# How shared electrons respond in a half-filled p chain

**The question.** In rock-salt SnTe, the p orbitals pointing along a cubic axis form straight σ chains of alternating Sn and Te. One formula unit has six p orbitals and, with the s electrons left out, six p electrons. The metavalent model used here is therefore a half-filled chain with equal bonds, starting from equal site energies. Change one thing:

1. the site energies of Sn and Te differ;
2. short and long bonds alternate;
3. holes are added;
4. the polar chain of change 1 is compressed.

Does each orbital share more or less in total, and does a nearest-neighbour bond gain or lose electrons?

## Comments on the result

**"Bond index."** Take real, orthonormal orbitals and a spin-paired determinant, with $P_{ij}=2\sum_{\text{occ}}c_{i}c_{j}^{*}$. The crystal orbital bond index weights each energy's contribution to $P_{ij}$ by the full $P_{ij}$. Its integral up to the Fermi level is therefore
$$W_{ij}=P_{ij}^2 .$$
Here $P_{ij}$ is real because the Hamiltonian is real. A two-electron bond between two equal orbitals has $P_{ij}=1$ and $W_{ij}=1$. The convention for electrons shared is thus $S_{ij}=2W_{ij}$, which gives 2 for that bond.

**"Valence sum rule."** The occupied states are orthonormal, so $P^2=2P$. The diagonal element reads $\sum_j P_{ij}^2=2n_i$ with $n_i=P_{ii}$. Removing the term $j=i$ leaves
$$V_i=\sum_{j\ne i}W_{ij}=n_i(2-n_i).$$
The rule fixes the total and leaves open how it is divided among neighbours.

**"The uniform chain."** Orient successive orbitals so that the coupling is $-t$, with $t>0$. Reversing an orbital changes signs in $P$ but no index. With $n$ electrons per orbital, the states $|k|<\pi n/2$ are filled, where $k$ is the phase per site. Hence
$$P_{0m}=\frac1\pi\int_{-\pi n/2}^{\pi n/2}\cos(mk)\,dk=\frac{2\sin(m\pi n/2)}{m\pi}.$$
At $n=1$ the indices for $m=1,2,3$ are 0.405, 0 and 0.0450. Counting neighbours on both sides,
$$V=2\sum_{m\ \text{odd}}\frac{4}{m^2\pi^2}=1 .$$
Each nearest-neighbour bond shares $S=8/\pi^2=$ 0.811 electrons. In the dimerised limit one neighbour takes the whole sum, and $S=2$.

**"Polar or alternating."** Let the site energies be $+\Delta$ on Sn and $-\Delta$ on Te, and let the couplings have magnitudes $t(1\pm\delta)$, with $0\le\delta\le1$. For phase $2\theta$ per two-atom cell, the band energies are $\pm2tD$, where
$$D=\sqrt{u^2+\cos^2\theta+\delta^2\sin^2\theta},\qquad u=\frac{\Delta}{2t}.$$
With the lower band full, $P(\theta)=1-H(\theta)/(2tD)$. Write $\langle\dots\rangle$ for the average over $0<\theta<\pi/2$. Then $n_{\rm Sn}=1-q$ and $n_{\rm Te}=1+q$, with
$$q=\left\langle\frac{u}{D}\right\rangle,\qquad P_\pm=\left\langle\frac{\cos^2\theta\pm\delta\sin^2\theta}{D}\right\rangle .$$
Here $P_+$ belongs to the strong bond and $P_-$ to the weak one. Both atoms have the same valence per orbital, $V=1-q^2$.

## Comments on the responses

### 1. Different site energies

**Reasoning.** Charge moves from Sn to Te, yet the sum falls equally on both, because $n(2-n)$ is symmetric about $n=1$. A transfer $q=1/10$ costs 1/100 of the valence. The bond weakens too: at $\delta=0$ the integrand of $P_\pm$ is $\cos^2\theta/\sqrt{u^2+\cos^2\theta}$, which decreases as $u$ grows.

**Calculation.** Take the assumed values $t=$ 1 eV and $\Delta=$ 0.5 eV. They give $q=$ 0.437 and $V=$ 0.809. Each nearest-neighbour bond now shares $S=$ 0.701 electrons, a change of −0.109.

### 2. Alternating bonds

**Reasoning.** Return to $\Delta=0$. Then $q=0$, so $V$ stays at 1 for every $\delta$. Sharing is redistributed, and the strong bond exceeds the weak one:
$$P_+-P_-=2\delta\left\langle\frac{\sin^2\theta}{D}\right\rangle>0.$$
The average grows without bound as $\delta\to0$, since $D\to\cos\theta$ vanishes at $\theta=\pi/2$. Evaluating it with complete elliptic integrals gives the leading form
$$P_+-P_-\simeq\frac{4\delta}{\pi}\left(\ln\frac4\delta-1\right).$$
A small alternation therefore acts more strongly than a linear response with a finite coefficient.

**Calculation.** For $\delta=$ 0.1, the strong bond shares 1.29 electrons and the weak bond 0.418, against 0.811 for both before. The two nearest-neighbour indices add to 0.852, up from 0.811. Because $V$ is fixed, the more distant neighbours have lost the difference.

The strong bond gains and the weak bond loses shared electrons as $\delta$ grows, plotted here for the half-filled chain with $\Delta=0$. Both curves leave the uniform-chain value of 0.811 most steeply at small $\delta$, and they reach 2 and 0 in the dimerised limit $\delta=1$.

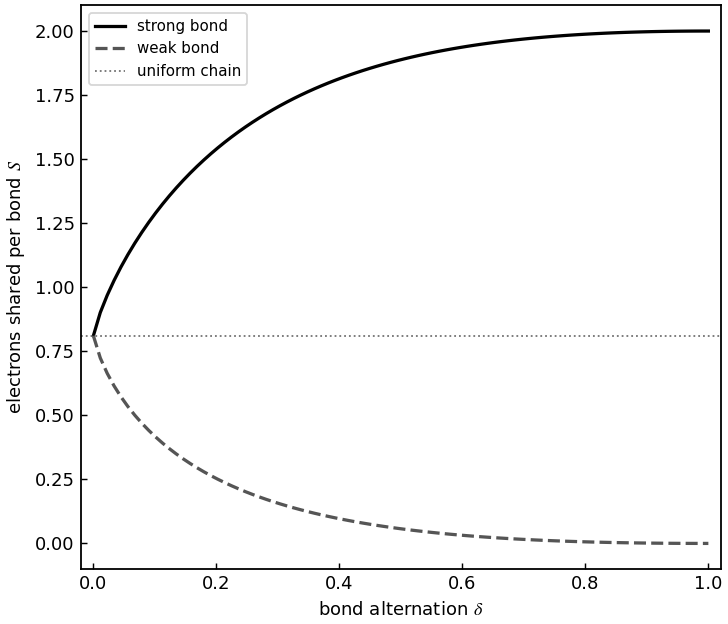

### 3. Added holes

**Reasoning.** Keep the uniform chain with $\Delta=0$ and remove $x$ electrons per orbital, so that $n=1-x$. Then
$$V=1-x^2,\qquad W_{01}=\frac4{\pi^2}\cos^2\frac{\pi x}{2}.$$
Both fall, and both losses begin at second order. Added electrons, $x<0$, would have the same effect. The second-neighbour index, zero at half filling, becomes $\sin^2(\pi x)/\pi^2$.

**Calculation.** The cubic cell holds eight atoms and thus 24 p orbitals. A hole density $p_h$ spread equally over them gives $x=p_ha^3/24$. With the compiled room-temperature value $a=$ 6.316 Å (Maiti 2022) and $p_h=$ 10²¹ cm⁻³, $x=$ 0.0105. The valence changes by −1.10 × 10⁻⁴, and $S$ of a nearest-neighbour bond by −2.20 × 10⁻⁴.

### 4. Compression

**Reasoning.** Multiplying every coupling by one factor leaves the states of a chain with $\Delta=0$ unchanged, so its indices do not respond to uniform compression. In the polar chain $u=\Delta/(2t)$ matters. Assume that $\Delta$ stays fixed and that $t\propto d^{-2}$, where $d$ is the bond length. Compression then lowers $u$ and hence $q$, so both $V$ and $S$ rise.

**Calculation.** To first order in pressure, a cubic crystal shortens by the fraction $p/(3B)$. Thus
$$u'=u\left(1-\frac{p}{3B}\right)^2 .$$
For $p=$ 1 GPa and the compiled bulk modulus $B=$ 37.8 GPa (Toher 2017), the bond shortens by 0.882 %. Starting from the polar chain of change 1, $V$ changes by 0.00417 and $S$ by 0.00282.

## Comment on the comparison

| Change | Change in $V$ | Change in $S$, nearest-neighbour bond |
|---|---|---|
| Site energies differ | −0.191 | −0.109 |
| Bonds alternate | 0 | 0.475 (strong), −0.392 (weak) |
| Holes added | −1.10 × 10⁻⁴ | −2.20 × 10⁻⁴ |
| Polar chain compressed | 0.00417 | 0.00282 |

For these inputs, bond alternation changes $S$ the most while leaving $V$ untouched. An unchanged valence therefore does not imply unchanged bonds: $V$ responds to the orbital populations, whereas $S$ also responds to how sharing is distributed. The sizes are those of the chain model with its stated parameters.